Dear colleague,

Stretch a graphene channel along zigzag or along armchair and the linear stiffness is the same; the first difference sits in the third-order elastic constants. Symmetry leaves ten of these in a hexagonal crystal of class 6/mmm and three in a flat hexagonal sheet. A single combination, $C_{111}-C_{222}$, carries all the basal-plane anisotropy at this order. Below are two derivations, then the consequence for your two pulling directions.

## Conventions and result

Let $U$ be the strain energy per reference volume (per reference area for the sheet), with the atoms inside the cell relaxed at each strain. The strain $E$ is Lagrangian, with $e_1=E_{11}$, $e_2=E_{22}$, $e_3=E_{33}$, $e_4=2E_{23}$, $e_5=2E_{13}$, $e_6=2E_{12}$, and
$$C_{IJK}=\frac{\partial^3U}{\partial e_I\,\partial e_J\,\partial e_K}\bigg|_{E=0}.$$
I call the cubic part of the energy $U_3$. Axis 3 is the sixfold axis, and axes 1 and 2 are normal to mirror planes. In graphene, axis 1 runs along a shortest lattice translation, which is the zigzag direction, and axis 2 is armchair.

The claim is
$$C_{122}=C_{111}+C_{112}-C_{222},$$
$$C_{166}=\tfrac14(3C_{222}-2C_{111}-C_{112}),\qquad C_{266}=\tfrac14(2C_{111}-C_{112}-C_{222}),$$
$$C_{366}=\tfrac12(C_{113}-C_{123}),\qquad C_{456}=\tfrac12(C_{155}-C_{144}),$$
$$C_{223}=C_{113},\quad C_{233}=C_{133},\quad C_{244}=C_{155},\quad C_{255}=C_{144},\quad C_{355}=C_{344}.$$
The ten free constants are $C_{111}$, $C_{112}$, $C_{113}$, $C_{123}$, $C_{133}$, $C_{144}$, $C_{155}$, $C_{222}$, $C_{333}$, $C_{344}$. The cubic energy is isotropic about axis 3 if and only if $C_{111}=C_{222}$.

## First derivation: build the invariants

Combine the strains into
$$s=e_1+e_2,\quad t=e_3,\quad z=e_1-e_2+ie_6,\quad w=e_5+ie_4.$$
A rotation of the strain by $\varphi$ about axis 3 leaves $s$ and $t$ alone and gives $z\to e^{2i\varphi}z$, $w\to e^{i\varphi}w$. The mirror normal to axis 2 gives $z\to\bar z$, $w\to\bar w$.

A monomial $z^a\bar z^b w^c\bar w^d$, times powers of $s$ and $t$, acquires the phase $m\varphi$ with $m=2(a-b)+(c-d)$. Invariance under $\varphi=\pi/3$ requires $m$ to be a multiple of 6. At cubic order $|m|\le 6$, so there are two cases:

- $m=\pm6$ gives $z^3$ and $\bar z^3$.
- $m=0$ gives products of $s$, $t$, $|z|^2$ and $|w|^2$, together with $z\bar w^2$ and its conjugate.

The mirror keeps the real parts. Hence
$$\begin{aligned}U_3={}&A_1s^3+A_2s|z|^2+A_3\,\mathrm{Re}\,z^3+A_4s^2t+A_5st^2+A_6t^3\\&+A_7t|z|^2+A_8s|w|^2+A_9t|w|^2+A_{10}\,\mathrm{Re}(z\bar w^2).\end{aligned}$$
These are ten independent terms. The remaining operations of 6/mmm add no condition: inversion does not change a strain, and the sixfold rotation, the mirror and inversion generate the group.

Now expand, using
$$\mathrm{Re}\,z^3=(e_1-e_2)^3-3(e_1-e_2)e_6^2,$$
$$\mathrm{Re}(z\bar w^2)=(e_1-e_2)(e_5^2-e_4^2)+2e_4e_5e_6.$$
The purely in-plane coefficients are
$$\tfrac16C_{111}=A_1+A_2+A_3,\qquad \tfrac16C_{222}=A_1+A_2-A_3,$$
$$\tfrac12C_{112}=3A_1-A_2-3A_3,\qquad \tfrac12C_{122}=3A_1-A_2+3A_3,$$
$$\tfrac12C_{166}=A_2-3A_3,\qquad \tfrac12C_{266}=A_2+3A_3.$$
The first three of them give
$$A_1=\tfrac1{24}(2C_{111}+3C_{112}-C_{222}),\quad A_2=\tfrac18(C_{222}-C_{112}),\quad A_3=\tfrac1{12}(C_{111}-C_{222}).$$
Inserting these in the other three yields the stated $C_{122}$, $C_{166}$ and $C_{266}$.

The terms linear in $e_3$ give $\tfrac12C_{113}=\tfrac12C_{223}=A_4+A_7$, $C_{123}=2A_4-2A_7$ and $\tfrac12C_{366}=A_7$. Therefore $C_{366}=\tfrac12(C_{113}-C_{123})$. The terms in $A_5$ and $A_9$ give $C_{133}=C_{233}$ and $C_{344}=C_{355}$, and $A_6=\tfrac16C_{333}$.

The remaining shear terms give
$$\tfrac12C_{155}=\tfrac12C_{244}=A_8+A_{10},\quad \tfrac12C_{144}=\tfrac12C_{255}=A_8-A_{10},\quad C_{456}=2A_{10},$$
and so $C_{456}=\tfrac12(C_{155}-C_{144})$.

Under an arbitrary rotation about axis 3, nine of the ten terms have $m=0$ and stay fixed, while $\mathrm{Re}\,z^3$ becomes $\mathrm{Re}(e^{6i\varphi}z^3)$. Isotropy therefore holds exactly when $A_3=0$, that is, when $C_{111}=C_{222}$.

## Second derivation: compare energies of rotated test strains

This route works with the constants themselves. The mirror normal to axis 1 reverses $e_5$ and $e_6$; the one normal to axis 2 reverses $e_4$ and $e_6$. The surviving cubic terms contain $e_4,e_5,e_6$ as squares or as the product $e_4e_5e_6$. That leaves twenty constants, and the rotation by $\pi/3$ must supply the rest.

**Step 1: a symmetric pre-strain.** Impose $e_1=e_2=p$, $e_3=q$, and add a further strain $e$. The pre-strain is unchanged by every operation of the group, so the part of $U_3$ quadratic in $e$ is itself invariant. Its coefficients are
$$\Gamma_{IJ}=p(C_{IJ1}+C_{IJ2})+q\,C_{IJ3}.$$

To see what invariance demands, let $e$ be a stretch along an in-plane direction. Turning the direction from axis 1 by $\pi/3$, and from axis 2 by $-\pi/3$, gives
$$16\Gamma_{11}=\Gamma_{11}+6(\Gamma_{12}+2\Gamma_{66})+9\Gamma_{22},$$
$$16\Gamma_{22}=9\Gamma_{11}+6(\Gamma_{12}+2\Gamma_{66})+\Gamma_{22}.$$
Their difference gives $\Gamma_{11}=\Gamma_{22}$, and either one then gives $\Gamma_{66}=\tfrac12(\Gamma_{11}-\Gamma_{12})$. Adding a strain $e_3$ to the stretch gives $4\Gamma_{13}=\Gamma_{13}+3\Gamma_{23}$, so $\Gamma_{13}=\Gamma_{23}$. Turning a shear $e_5$ by the same angle gives $4\Gamma_{55}=\Gamma_{55}+3\Gamma_{44}$, so $\Gamma_{44}=\Gamma_{55}$.

Since $p$ and $q$ are independent, the $q$ part yields
$$C_{113}=C_{223},\quad C_{366}=\tfrac12(C_{113}-C_{123}),\quad C_{133}=C_{233},\quad C_{344}=C_{355}.$$
The $p$ part yields
$$C_{111}+C_{112}=C_{122}+C_{222},\quad C_{166}+C_{266}=\tfrac12(C_{222}-C_{112}),\quad C_{144}+C_{244}=C_{155}+C_{255}.$$
The first of these is the stated $C_{122}$; it was also used to simplify the second.

**Step 2: one in-plane stretch.** A unit stretch along the direction at $\pi/3$ has $e_1=\tfrac14$, $e_2=\tfrac34$, $e_6=\tfrac12\sqrt3$. Equating its cubic energy to that of a unit stretch along axis 1, and dividing out common factors, gives
$$7C_{111}=C_{112}+4C_{166}+3C_{122}+12C_{266}+3C_{222}.$$
With $C_{122}+C_{222}=C_{111}+C_{112}$ this becomes
$$C_{166}+3C_{266}=C_{111}-C_{112}.$$
Subtracting the sum $C_{166}+C_{266}$ found in step 1 gives the stated $C_{266}$, and then $C_{166}$ follows.

**Step 3: a stretch with an out-of-plane shear.** Add a shear whose vector $(e_5,e_4)$ is parallel to the stretch direction, and then one whose vector is perpendicular to it. The part of the energy quadratic in the shear must be invariant by itself, because the shear amplitude is arbitrary. The two comparisons between angle 0 and angle $\pi/3$ are
$$15C_{155}=3(C_{144}+C_{255})+9C_{244}+12C_{456},$$
$$15C_{144}=3(C_{155}+C_{244})+9C_{255}-12C_{456}.$$
By step 1 we may write $C_{244}=C_{155}+\delta$ and $C_{255}=C_{144}+\delta$. Adding the two equations then gives $\delta=0$, and the first reduces to $C_{456}=\tfrac12(C_{155}-C_{144})$.

**Step 4: nothing is missing.** We have ten relations, each fixing a different constant, so at most ten constants remain free. A character count shows that ten do remain. On strains, a rotation by $\varphi$ has the trace $\chi(\varphi)=2+2\cos\varphi+2\cos2\varphi$. On cubic polynomials of the strain its trace is
$$\chi_3(\varphi)=\tfrac16\left[\chi(\varphi)^3+3\chi(\varphi)\chi(2\varphi)+2\chi(3\varphi)\right].$$

| Rotation | Number | $\chi$ | $\chi_3$ |
|---|---|---|---|
| identity | 1 | 6 | 56 |
| by $\pi$, about axis 3 or an in-plane axis | 7 | 2 | 8 |
| by $\pm2\pi/3$ | 2 | 0 | 2 |
| by $\pm\pi/3$ | 2 | 2 | 2 |

The sum over the twelve rotations is 120, and its average is ten. Inversion acts trivially and does not change the average.

For isotropy, stretches along axes 1 and 2 must cost equal energy, so $C_{111}=C_{222}$ is necessary. To show that it suffices, count again with all rotations about axis 3 and all in-plane twofold axes. The first set averages $\chi_3$ to 10, the second to 8, and the mean is 9. The isotropic energies thus form a nine-dimensional space inside the nine-dimensional space selected by $C_{111}=C_{222}$. The two spaces coincide.

## What this means for your two pulling directions

For the flat sheet, set $e_3=e_4=e_5=0$ and keep $C_{111}$, $C_{112}$, $C_{222}$. Suppose the reference state is stress-free and stable, so $C_{11}>|C_{12}|$. Pull at angle $\theta$ from zigzag with free sides, and let $\eta$ be the Lagrangian strain along the pull. Define
$$\nu=\frac{C_{12}}{C_{11}},\qquad Y=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

The quadratic energy is isotropic, so to first order the transverse strain is $-\nu\eta$ and the shear is zero. Corrections of order $\eta^2$ to these strains change the minimised energy at order $\eta^4$. We may therefore insert $s=(1-\nu)\eta$ and $z=(1+\nu)\eta\,e^{2i\theta}$ into $U_3$. The second Piola–Kirchhoff stress along the pull is then $S=Y\eta+\tfrac12D\eta^2$ through second order, with
$$D(\theta)=6\left[A_1(1-\nu)^3+A_2(1-\nu)(1+\nu)^2+A_3(1+\nu)^3\cos6\theta\right].$$
Zigzag is $\theta=0$ and armchair is equivalent to $\theta=\pi/6$, so
$$D_{\rm zz}-D_{\rm ac}=(1+\nu)^3(C_{111}-C_{222}).$$
With the transverse and shear strains clamped at zero, the difference is $C_{111}-C_{222}$ itself. Free sides enlarge the contrast when $C_{12}>0$.

You record force per original width, $P$, against relative elongation $\varepsilon$. For these two directions $\eta=\varepsilon+\tfrac12\varepsilon^2$ and $P=(1+\varepsilon)S$, hence
$$P=Y\varepsilon+\tfrac12(D+3Y)\varepsilon^2+O(\varepsilon^3).$$
The slope of your curve initially falls if $D<-3Y$, and it falls faster along zigzag if $C_{111}<C_{222}$.

As a model sheet of graphene's symmetry, take the assumed values $C_{11}$ = 350 N/m, $C_{12}$ = 60 N/m, $C_{111}$ = −2800 N/m, $C_{112}$ = −400 N/m and $C_{222}$ = −2600 N/m. They give $Y$ = 340 N/m, $D_{\rm zz}$ = −2634 N/m and $D_{\rm ac}$ = −2313 N/m. Both directions of the model soften, zigzag more. At $\varepsilon$ = 0.02 the second-order formula puts the armchair force 0.0643 N/m above the zigzag force.

How does the second-order coefficient change as the pull turns from zigzag to armchair? The plot shows $D(\theta)$ for the model sheet, with the elastic constants fixed at the values above, once with free sides and once with the transverse and shear strains clamped at zero. Both curves are lowest along zigzag and highest along armchair, and the difference between these directions is 321 N/m with free sides against 200 N/m with clamped ones.

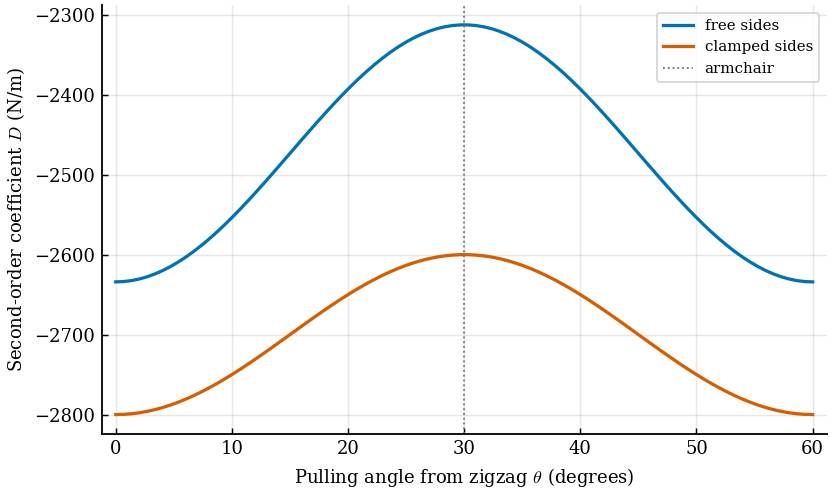

Equal biaxial tension completes the set. There $z=0$, and each in-plane stress is $(C_{11}+C_{12})\eta+12A_1\eta^2$. With $C_{11}$ and $C_{12}$ known, its curvature gives $A_1$, the difference of your two uniaxial curvatures gives $A_3$, and their mean then gives $A_2$.

## What each route assumes

Both routes assume an energy that depends on the Lagrangian strain alone, is three times differentiable at the reference state, and has the symmetry 6/mmm there. Both also use the stated axes. Naming armchair as axis 1 would reverse the sign of $z^3$ and exchange $C_{111}$ with $C_{222}$.

The first route assumes the sixfold rotation and a vertical mirror, and its list of monomials proves necessity and completeness together. Without that mirror, $\mathrm{Im}\,z^3$ and $\mathrm{Im}(z\bar w^2)$ would survive as well, making twelve constants.

The second route assumes the mirrors at the outset, to reach twenty constants, and then the rotation by $\pi/3$. Its test strains prove that the relations are necessary. Their completeness rests on the theorem that the number of invariants equals the group average of the character.

The pulling formulas assume in addition a flat, homogeneously strained sheet, a stress-free and stable reference state, and strains small enough to stop at second order in the stress.